\section*{Appendix: Clark moments for the later of two arrivals}

Let $X_1$ and $X_2$ be two arrival times measured from the same reference edge. They are taken to be jointly Gaussian, with means $m_1,m_2$, standard deviations $\sigma_1,\sigma_2>0$ and correlation coefficient $\rho$. The later arrival is $M=\max(X_1,X_2)$. The standard normal density and distribution function are
\begin{equation}
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
\Phi(z)=\int_{-\infty}^{z}\varphi(u)\,du .
\end{equation}
Two combinations of the parameters carry the whole calculation:
\begin{equation}
\theta^2=\sigma_1^2+\sigma_2^2-2\rho\sigma_1\sigma_2,\qquad
b=\frac{m_1-m_2}{\theta},\qquad \theta>0 .
\label{eq:def}
\end{equation}
The results to be derived are
\begin{equation}
\mathrm{E}[M]=m_1\Phi(b)+m_2\Phi(-b)+\theta\varphi(b)
\label{eq:first}
\end{equation}
and
\begin{equation}
\mathrm{E}[M^2]=(m_1^2+\sigma_1^2)\Phi(b)+(m_2^2+\sigma_2^2)\Phi(-b)+(m_1+m_2)\,\theta\varphi(b).
\label{eq:second}
\end{equation}
Problems 1 to 5 prove them, Problem 6 extracts the variance and the sensitivities, and Problems 7 and 8 apply them to two clock branches. The notation $\mathrm{E}[Y;A]$ means the expectation of $Y$ times the indicator of the event $A$.

\subsection*{Problem 1: Which arrival is later?}

Find the distribution of $D=X_1-X_2$ and the probability that $X_1$ is the later arrival. State when $\theta$ vanishes.

\paragraph{Solution.}
A linear combination of jointly Gaussian variables is Gaussian. The mean of $D$ is $m_1-m_2=\theta b$. Its variance is the sum of the two variances minus twice the covariance $\rho\sigma_1\sigma_2$, which is $\theta^2$. Hence
\begin{equation}
D=\theta(b+Z),
\label{eq:D}
\end{equation}
where $Z$ is a standard normal variable. Since $\theta>0$, the event $X_1>X_2$ is the event $Z>-b$, and
\begin{equation}
P(X_1>X_2)=1-\Phi(-b)=\Phi(b).
\label{eq:select}
\end{equation}
A tie requires $Z=-b$ and has probability zero. The weights $\Phi(b)$ and $\Phi(-b)$ in the target formulas are therefore the probabilities that the first or the second arrival sets the maximum.

To find the excluded case, write
\begin{equation}
\theta^2=(\sigma_1-\sigma_2)^2+2(1-\rho)\sigma_1\sigma_2 .
\end{equation}
Both terms are nonnegative, so $\theta=0$ requires $\sigma_1=\sigma_2$ and $\rho=1$. The two arrivals then differ by a constant, and $M$ is the one with the larger mean.

\subsection*{Problem 2: Moments on a half-line}

Evaluate
\begin{equation}
J_n=\int_{-b}^{\infty}z^n\varphi(z)\,dz,\qquad
K_n=\int_{-\infty}^{-b}z^n\varphi(z)\,dz
\end{equation}
for $n=0,1,2$.

\paragraph{Solution.}
The case $n=0$ is Eq.~(\ref{eq:select}): $J_0=\Phi(b)$. For $n=1$, the identity $\varphi'(z)=-z\varphi(z)$ gives $J_1=\varphi(-b)=\varphi(b)$. For $n=2$, the product rule gives
\begin{equation}
\frac{d}{dz}\left[z\varphi(z)\right]=\varphi(z)-z^2\varphi(z).
\end{equation}
Integrating from $-b$ to infinity, the left side yields $0-(-b)\varphi(b)=b\varphi(b)$, so that $J_2=J_0-b\varphi(b)$. In summary,
\begin{equation}
J_0=\Phi(b),\qquad J_1=\varphi(b),\qquad J_2=\Phi(b)-b\varphi(b).
\label{eq:J}
\end{equation}
Over the full line the three moments are 1, 0 and 1. Subtraction gives the complementary set
\begin{equation}
K_0=\Phi(-b),\qquad K_1=-\varphi(b),\qquad K_2=\Phi(-b)+b\varphi(b).
\label{eq:K}
\end{equation}

\subsection*{Problem 3: The mean of the later arrival}

Derive Eq.~(\ref{eq:first}), and evaluate it for equal means.

\paragraph{Solution.}
The maximum equals the second arrival plus the amount, if any, by which the first arrives after it:
\begin{equation}
M=X_2+\max(D,0).
\end{equation}
With Eq.~(\ref{eq:D}), the second term is nonzero for $Z>-b$, where it equals $\theta(b+Z)$. Its expectation follows from Eq.~(\ref{eq:J}):
\begin{equation}
\mathrm{E}[\max(D,0)]=\theta(bJ_0+J_1)=\theta\left[b\Phi(b)+\varphi(b)\right].
\end{equation}
Therefore
\begin{equation}
\mathrm{E}[M]=m_2+\theta\left[b\Phi(b)+\varphi(b)\right].
\label{eq:short}
\end{equation}
Replacing $\theta b$ by $m_1-m_2$ and using $1-\Phi(b)=\Phi(-b)$ gives Eq.~(\ref{eq:first}).

For $m_1=m_2=m$ one has $b=0$, and the mean becomes $m+\theta/\sqrt{2\pi}$. Balancing the two means thus leaves a positive shift, set by the spread of the difference between the arrivals.

\subsection*{Problem 4: Separating the selection from the rest}

The second moment involves $X_1^2$ and $X_2^2$ on events determined by $Z$. Show that both arrivals can be written as
\begin{equation}
X_i=m_i+a_iZ+R,\qquad i=1,2,
\label{eq:split}
\end{equation}
with the same zero-mean residual $R$, independent of $Z$. Find $a_1$, $a_2$ and the variance of $R$.

\paragraph{Solution.}
Choose $a_i$ as the covariance of $X_i$ with $Z=(D-\theta b)/\theta$. This gives
\begin{equation}
a_1=\frac{\sigma_1^2-\rho\sigma_1\sigma_2}{\theta},\qquad
a_2=\frac{\rho\sigma_1\sigma_2-\sigma_2^2}{\theta}.
\label{eq:a}
\end{equation}
Define $R_i=X_i-m_i-a_iZ$. Because $Z$ has unit variance, the covariance of $R_i$ with $Z$ is $a_i-a_i=0$. The variables $R_i$ and $Z$ are jointly Gaussian, so zero covariance implies independence.

The two residuals coincide. Subtracting the entries of Eq.~(\ref{eq:a}) gives
\begin{equation}
a_1-a_2=\frac{\sigma_1^2+\sigma_2^2-2\rho\sigma_1\sigma_2}{\theta}=\theta ,
\label{eq:adiff}
\end{equation}
and hence $R_1-R_2=D-\theta b-\theta Z=0$. Write $R$ for the common residual. Its variance can be computed from either arrival:
\begin{equation}
\mathrm{Var}\,R=\sigma_1^2-a_1^2=\sigma_2^2-a_2^2
=\frac{\sigma_1^2\sigma_2^2(1-\rho^2)}{\theta^2}.
\label{eq:R}
\end{equation}
The variable $Z$ decides which arrival is later, while $R$ moves both arrivals together and has no influence on that decision.

\subsection*{Problem 5: The second moment}

Derive Eq.~(\ref{eq:second}).

\paragraph{Solution.}
Split the expectation according to which arrival is later:
\begin{equation}
\mathrm{E}[M^2]=\mathrm{E}[X_1^2;\,Z>-b]+\mathrm{E}[X_2^2;\,Z<-b].
\end{equation}
Insert Eq.~(\ref{eq:split}) into the first term. Terms linear in $R$ vanish because $R$ has zero mean and is independent of $Z$. What remains is
\begin{equation}
\mathrm{E}[X_1^2;\,Z>-b]=(m_1^2+\sigma_1^2-a_1^2)J_0+2m_1a_1J_1+a_1^2J_2 .
\end{equation}
With Eq.~(\ref{eq:J}), the terms $a_1^2\Phi(b)$ cancel:
\begin{equation}
\mathrm{E}[X_1^2;\,Z>-b]=(m_1^2+\sigma_1^2)\Phi(b)+(2m_1a_1-a_1^2b)\varphi(b).
\end{equation}
The same steps with Eq.~(\ref{eq:K}) give
\begin{equation}
\mathrm{E}[X_2^2;\,Z<-b]=(m_2^2+\sigma_2^2)\Phi(-b)-(2m_2a_2-a_2^2b)\varphi(b).
\end{equation}
In the sum, the coefficient of $\varphi(b)$ is
\begin{equation}
Q_\varphi=2(m_1a_1-m_2a_2)-b(a_1-a_2)(a_1+a_2).
\end{equation}
By Eq.~(\ref{eq:adiff}), $b(a_1-a_2)=b\theta=m_1-m_2$. Expanding the product then gives
\begin{equation}
Q_\varphi=m_1a_1-m_2a_2-m_1a_2+m_2a_1=(m_1+m_2)(a_1-a_2)=(m_1+m_2)\theta .
\end{equation}
This is the last coefficient in Eq.~(\ref{eq:second}), and the proof is complete. Joint normality and $\theta>0$ were the premises; no restriction on the sign of $\rho$ or on the order of the means was needed.

\subsection*{Problem 6: Variance and sensitivities}

Obtain a variance formula that contains no common time offset. Then find how $\mathrm{E}[M]$ responds to each mean, to $\theta$ and to $\rho$.

\paragraph{Solution.}
Subtracting $m_2$ from both arrivals leaves the variance of their maximum unchanged. The shifted means are $\theta b$ and 0. Equations~(\ref{eq:second}) and (\ref{eq:short}) then give
\begin{equation}
\mathrm{Var}\,M=(\theta^2b^2+\sigma_1^2)\Phi(b)+\sigma_2^2\Phi(-b)+\theta^2b\varphi(b)
-\theta^2\left[b\Phi(b)+\varphi(b)\right]^2 .
\end{equation}
Expanding the square and using $\Phi(b)+\Phi(-b)=1$ yields
\begin{equation}
\mathrm{Var}\,M=\sigma_1^2\Phi(b)+\sigma_2^2\Phi(-b)+\theta^2 v(b),
\label{eq:var}
\end{equation}
with the dimensionless function
\begin{equation}
v(b)=b^2\Phi(b)\Phi(-b)-b\varphi(b)\left[\Phi(b)-\Phi(-b)\right]-\varphi(b)^2 .
\label{eq:v}
\end{equation}

For the sensitivities, set $g(b)=b\Phi(b)+\varphi(b)$, so that $\mathrm{E}[M]=m_2+\theta g(b)$. The derivative is $g'(b)=\Phi(b)+b\varphi(b)-b\varphi(b)=\Phi(b)$. At fixed $\theta$ this gives
\begin{equation}
\frac{\partial\mathrm{E}[M]}{\partial m_1}=\Phi(b),\qquad
\frac{\partial\mathrm{E}[M]}{\partial m_2}=\Phi(-b).
\label{eq:sens}
\end{equation}
At fixed means, $\partial b/\partial\theta=-b/\theta$, and therefore
\begin{equation}
\frac{\partial\mathrm{E}[M]}{\partial\theta}=g(b)-b\Phi(b)=\varphi(b)>0 .
\label{eq:dth}
\end{equation}
Since $\partial\theta/\partial\rho=-\sigma_1\sigma_2/\theta$ at fixed $\sigma_1$ and $\sigma_2$, the response to correlation is
\begin{equation}
\frac{\partial\mathrm{E}[M]}{\partial\rho}=-\frac{\sigma_1\sigma_2}{\theta}\,\varphi(b)<0 .
\label{eq:drho}
\end{equation}
More positive correlation brings the mean of the later arrival down.

\subsection*{Problem 7: Latest capture time of two clock branches}

A clock edge travels through a common trunk with delay $C$ and then through two branches with delays $B_1$ and $B_2$. Each branch ends at a capture register. The three delays are taken as independent Gaussian variables with the following assumed means and standard deviations.

\begin{center}
\begin{tabular}{lcc}
\hline
Segment & Mean (ps) & Standard deviation (ps)\\
\hline
Trunk $C$ & 120 & 4\\
Branch $B_1$ & 85 & 5\\
Branch $B_2$ & 82 & 6\\
\hline
\end{tabular}
\end{center}

Find the mean and the standard deviation of the latest capture time $M$. Determine also the mean that would result if the correlation from the trunk were dropped while $\sigma_1$ and $\sigma_2$ were kept.

\paragraph{Solution.}
The capture times are $X_i=C+B_i$. Let $\mu_C,\mu_1,\mu_2$ denote the segment means and $\sigma_C,\tau_1,\tau_2$ the segment standard deviations. Independence gives
\begin{equation}
m_i=\mu_C+\mu_i,\qquad \sigma_i^2=\sigma_C^2+\tau_i^2,\qquad
\rho=\frac{\sigma_C^2}{\sigma_1\sigma_2}.
\end{equation}
Inserting these into Eq.~(\ref{eq:def}) removes the trunk from the difference:
\begin{equation}
\theta^2=\tau_1^2+\tau_2^2,\qquad b=\frac{\mu_1-\mu_2}{\theta}.
\label{eq:tree}
\end{equation}

For the assumed tree, $m_1$ is 205 ps and $m_2$ is 202 ps. The standard deviations are 6.40 ps and 7.21 ps, with a correlation coefficient of 0.347. Equation~(\ref{eq:tree}) gives $\theta$ as 7.81 ps and $b$ as 0.384. Branch 1 sets the latest capture time with probability 0.650.

Equation~(\ref{eq:first}) yields a mean latest capture time of 206.84 ps. This lies 1.84 ps after the larger of the two branch-end means. Equation~(\ref{eq:second}) yields a root-mean-square value $\sqrt{\mathrm{E}[M^2]}$ of 206.93 ps. The standard deviation, from the difference $\mathrm{E}[M^2]-\mathrm{E}[M]^2$, is 5.99 ps. It is smaller than both $\sigma_1$ and $\sigma_2$ in this model.

By Eq.~(\ref{eq:sens}), trimming the mean delay of branch 1 lowers the mean latest capture time at an initial rate of 0.650 ps per ps. The remaining fraction is lost because branch 2 sets the maximum in the other cases.

With $\rho$ set to zero and $\sigma_1,\sigma_2$ kept, $\theta$ rises to 9.64 ps and the mean becomes 207.53 ps. The increase has the sign required by Eq.~(\ref{eq:drho}): dropping the shared trunk from the correlation places the latest capture too late on average.

Both curves of the mean latest capture time lie farthest above the larger of $m_1$ and $m_2$ where these two means are equal. They are plotted against the mean delay $\mu_1$ of branch 1, with and without the trunk correlation, for $\mu_2$ fixed at 82 ps and the trunk mean and all standard deviations as in the table. Dropping the correlation raises the mean over the whole range shown, and most strongly at equal means.

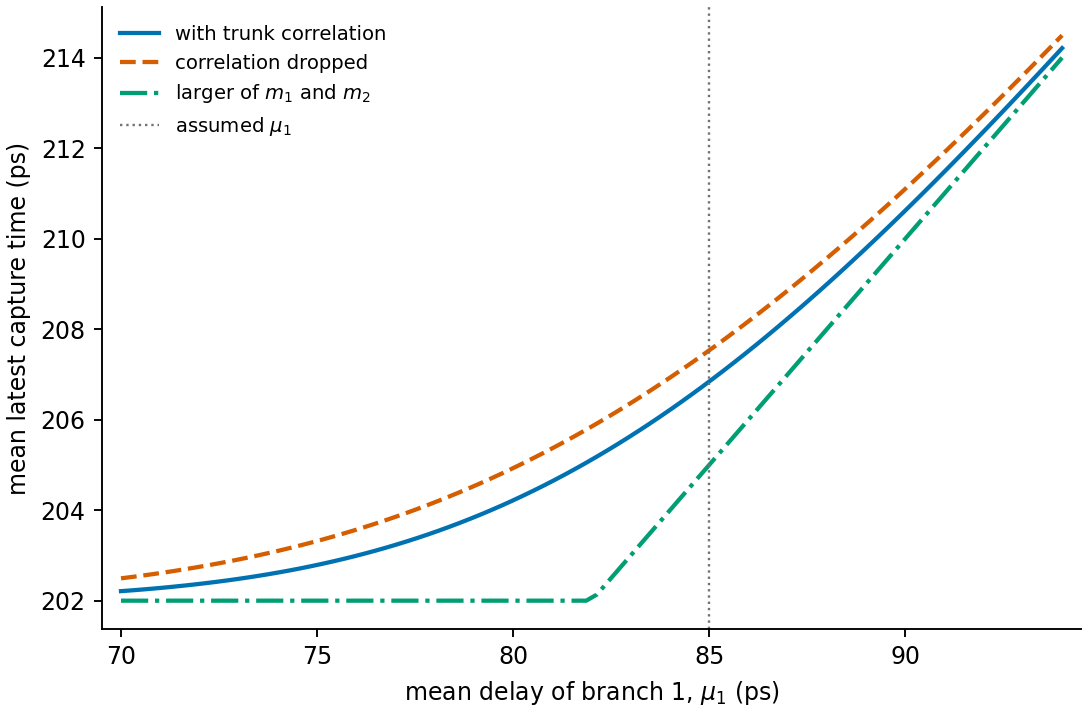

\subsection*{Problem 8: Hold margin against the latest capture}

The same clock edge that triggers both capture registers also launches new data. The data leave the end of the trunk through a launch branch, a launching register and a logic path, with total delay $Q$. They reach both capture registers at the same time $C+Q$. Take $Q$ as Gaussian and independent of $C$, $B_1$ and $B_2$, with an assumed standard deviation $\sigma_Q$ of 5 ps. Each capture register has an assumed constant hold time $t_{\mathrm{h}}$ of 6 ps: new data must arrive no earlier than $t_{\mathrm{h}}$ after its capture edge.

Find the mean of $Q$ for which the mean hold margin equals $k$ times its standard deviation, with $k$ equal to 3. Bound the probability of a hold violation from the two moments, and compare the bound with direct integration.

\paragraph{Solution.}
Both registers meet the hold condition when the data arrive at least $t_{\mathrm{h}}$ after the latest capture. The margin is therefore
\begin{equation}
H=C+Q-M-t_{\mathrm{h}}=Q-N-t_{\mathrm{h}},\qquad N=\max(B_1,B_2),
\end{equation}
because $M=C+N$. The trunk delay cancels. The moments of $N$ follow from Eqs.~(\ref{eq:first}) and (\ref{eq:var}) with $m_i$ replaced by $\mu_i$ and $\sigma_i$ by $\tau_i$; by Eq.~(\ref{eq:tree}), $\theta$ and $b$ stay the same. The mean of $N$ is 86.84 ps and its standard deviation is 4.46 ps.

Since $Q$ and $N$ are independent,
\begin{equation}
\mathrm{E}[H]=\mu_Q-\mathrm{E}[N]-t_{\mathrm{h}},\qquad
\sigma_H^2=\sigma_Q^2+\mathrm{Var}\,N .
\end{equation}
The standard deviation $\sigma_H$ is 6.70 ps. Setting $\mathrm{E}[H]=k\sigma_H$ gives
\begin{equation}
\mu_Q=t_{\mathrm{h}}+\mathrm{E}[N]+k\sigma_H ,
\end{equation}
which is 113.0 ps for the assumed tree.

Cantelli's inequality holds for any variable with finite variance. Applied to a downward deviation of $k\sigma_H$ with $k>0$, it states
\begin{equation}
P(H<0)\le\frac{1}{1+k^2}.
\end{equation}
The bound is 0.10. It uses the two Clark moments without any assumption about the shape of the distribution of $N$.

For the direct calculation, fix $Q=\mu_Q+\sigma_Qz$. Both branches then meet the condition independently, and averaging over $z$ gives
\begin{equation}
P(H<0)=1-\int_{-\infty}^{\infty}\varphi(z)\prod_{i=1}^{2}
\Phi\left(\frac{\mu_Q+\sigma_Qz-t_{\mathrm{h}}-\mu_i}{\tau_i}\right)dz .
\end{equation}
The integral yields a violation probability of 0.162 percent, below the Cantelli bound. A Gaussian margin with the same mean and standard deviation would give $\Phi(-k)$, which is 0.135 percent.